Mean-field lattice gas: equation of state and critical compressibility factor

A single cell with two states, empty and occupied, placed in the average field of its neighbours, has a liquid–vapour transition with critical compressibility factor Zc = 2 ln 2 − 1 = 0.386. This page solves that cell in closed form and then relates it to the full lattice.

1. Conventions

Divide the volume into M cells of volume v₀. Cell i holds nᵢ = 0 or 1 molecules and has z neighbours. Each pair of occupied neighbours contributes an energy −ε, with ε > 0:

    E = −ε Σ⟨ij⟩ nᵢnⱼ.    (1)

The sum counts each pair once. The molecules carry no kinetic or internal energy, which fixes the zero of the chemical potential μ. With Boltzmann constant k, temperature T and N = Σ nᵢ, the grand partition function Ξ is the sum of exp[−(E − μN)/kT] over all occupations. The pressure is defined by pMv₀ = kT ln Ξ.

The mean occupation of a cell is ρ, the volume per molecule is v = v₀/ρ, and the compressibility factor is Z = pv/kT.

2. The one-cell model

Start from the identity

    nᵢnⱼ = ρnᵢ + ρnⱼ − ρ² + (nᵢ − ρ)(nⱼ − ρ).

The mean-field premise is to drop the last term. There are Mz/2 pairs, so (1) becomes a sum of identical one-cell energies −zερn + zερ²/2. Then Ξ is the Mth power of a sum over two states:

    ξ = exp(−zερ²/2kT) · {1 + exp[(μ + zερ)/kT]}.    (2)

For self-consistency, the probability of the occupied state must equal ρ:

    ρ = 1/{1 + exp[−(μ + zερ)/kT]}.

Solving for μ gives

    μ = kT ln[ρ/(1 − ρ)] − zερ.    (3)

By (3), the factor in braces in (2) equals 1/(1 − ρ). The relation pv₀ = kT ln ξ then gives the equation of state:

    pv₀ = −kT ln(1 − ρ) − zερ²/2.    (4)

The first term comes from the exclusion of double occupancy, the second from the attraction. Equations (3) and (4) satisfy the Gibbs–Duhem relation v₀ dp = ρ dμ at fixed T.

3. The critical point

The slope of an isotherm is

    v₀ ∂p/∂ρ = [kT − zερ(1 − ρ)]/(1 − ρ).

The product ρ(1 − ρ) has its maximum, 1/4, at ρ = 1/2. An interval of negative slope therefore exists when kT < zε/4, and it shrinks to a point at

    ρc = 1/2,    kTc = zε/4.    (5)

There the first and second derivatives of p with respect to ρ both vanish. Inserting (5) in (4), with vc = 2v₀, gives

    pc v₀ = kTc (ln 2 − 1/2),
    Zc = pc vc/kTc = 2 ln 2 − 1 = 0.386.    (6)

The parameters z, ε and v₀ have cancelled, so adjusting them cannot change Zc.

The value does depend on the exclusion term. Replacing −kT ln(1 − ρ) in (4) by kTρ/(1 − ρ) gives the van der Waals equation with excluded volume v₀. Its critical conditions are kT/(1 − ρ)² = zερ and 2kT/(1 − ρ)³ = zε. They give ρc = 1/3, kTc = 4zε/27 and pc v₀ = zε/54, hence Zc = 3/8 = 0.375, below the value in (6).

4. Coexistence

When (3) has several solutions at given μ and T, the stable one has the lowest grand potential per cell, −pv₀. To select it, define

    g(ρ) = −kTσ(ρ) − zερ²/2 − μρ,    (7)
    σ(ρ) = −ρ ln ρ − (1 − ρ) ln(1 − ρ),

where kσ is the entropy of one cell and σ(0) = σ(1) = 0. The condition dg/dρ = 0 is (3), and at each solution g = −pv₀. The slope of g tends to −∞ at ρ = 0 and to +∞ at ρ = 1, so its lowest value lies inside the interval. The stable pressure is thus given by p_mf v₀ = −min g.

Put ρ = (1 + m)/2 and t = T/Tc. Equation (3) becomes

    μ + zε/2 = 2kTc (t artanh m − m),    (8)

and (7), read as a function of m, obeys

    g(m) − g(−m) = −(μ + zε/2) m.

If μ > −zε/2, the lowest minimum therefore has m > 0. On that side the right-hand side of (8) is convex, starts from zero and diverges at m = 1, so it takes each positive value once. There is one stable phase. The same holds for μ < −zε/2 with the sign of m reversed. Coexistence consequently requires

    μ = −zε/2.

At this μ and for t < 1, g has two equal minima at ±m, where m now denotes the positive root of t artanh m = m. The liquid and vapour densities are ρl = (1 + m)/2 and ρv = (1 − m)/2. Their mean is 1/2 at every T below Tc: the diameter of the coexistence curve is flat.

The two phases have the same pressure ps. Averaging (4) over them gives the coexistence curve in closed form, with 0 < m < 1 as parameter:

    t = m/artanh m,
    ps v₀/kTc = −(t/2) ln[(1 − m²)/4] − (1 + m²)/2.    (9)

For example, m = 1/2 gives ρv = 1/4, ρl = 3/4 and t = 1/ln 3 = 0.910.

A loop with an interval of negative slope appears in the isotherm (4) at this temperature, whereas the critical isotherm, t = 1, only flattens at ρ = 1/2; both are plotted as pv₀/kTc against ρ. The horizontal line marks the coexistence pressure from (9), ps v₀/kTc = 0.137. Its outer crossings with the loop are the vapour at ρv = 1/4 and the liquid at ρl = 3/4, and between them the two coexisting phases at constant pressure replace the loop.

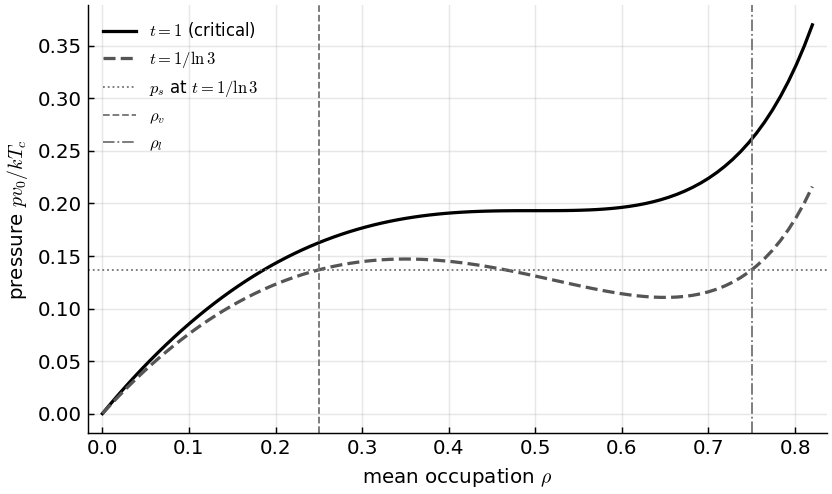

5. Numbers for a model gas

Take a model process gas with the assumed parameters z = 6, ε = 7 meV and v₀ = 0.08 nm³. Equations (5) and (6) give Tc = 122 K, vc = 0.160 nm³ and pc = 4.06 MPa. Coexistence lies at μ = −21 meV, and (9) gives these points for the model:

    m      T (K)    ρv      ρl      ps (MPa)
    0.2    120.2    0.40    0.60    3.87
    0.5    110.9    0.25    0.75    2.88
    0.8    88.7    0.10    0.90    1.19

6. Comparison with the general statement

On any lattice with energy (1), z neighbours per cell and ε > 0, the one-cell solution is the best variational description by independent cells. To prove this, use the Gibbs variational inequality: for any trial distribution with entropy S,

    −kT ln Ξ ≤ ⟨E − μN⟩ − TS.

For independent cells with arbitrary occupations ρᵢ, the right-hand side is

    −ε Σ⟨ij⟩ ρᵢρⱼ − Σᵢ [kTσ(ρᵢ) + μρᵢ].

Since ρᵢρⱼ ≤ (ρᵢ² + ρⱼ²)/2, this is at least Σᵢ g(ρᵢ), which is at least M min g. A uniform occupation at the minimum of g reaches that value. The pressure p_M of the full lattice therefore satisfies p_M ≥ p_mf at the same μ and T.

An upper bound follows when every cell is a neighbour of every other, so that z = M − 1. The energy is then −εN(N − 1)/2, and Ξ has M + 1 terms, one for each N, with the binomial coefficient C(M,N) as multiplicity. With x = N/M,

    C(M,N) ≤ exp[Mσ(x)],
    εN(N − 1)/2 ≤ Mzεx²/2.

The first inequality states that a binomial probability is at most 1, and the second follows from N ≤ M. Each term of Ξ is thus at most exp[−Mg(x)/kT], so

    p_mf ≤ p_M ≤ p_mf + (kT/v₀) ln(M + 1)/M.    (10)

As M → ∞ at fixed zε, the bounds meet. The one-cell pressure is then exact for this fully connected lattice, at every μ and T > 0.

To follow the approach, set μ = −zε/2 and kT = zε/4:

    Ξ = Σ C(M,N) exp[−2N(M − N)/(M − 1)],    N = 0, …, M.

The terms are symmetric under N → M − N, so ρ = 1/2 and the compressibility factor is Z_M = (2/M) ln Ξ. Two cells give Z₂ = ln(2 + 2e⁻²). The table compares the finite sums with the upper bound Zc + (2/M) ln(M + 1) from (10).

    M      Z_M      upper bound
    2      0.820    1.485
    8      0.527    0.936
    32     0.436    0.605
    128    0.403    0.462

The listed values fall with M, and by (10) their limit is the one-cell result, 2 ln 2 − 1 = 0.386.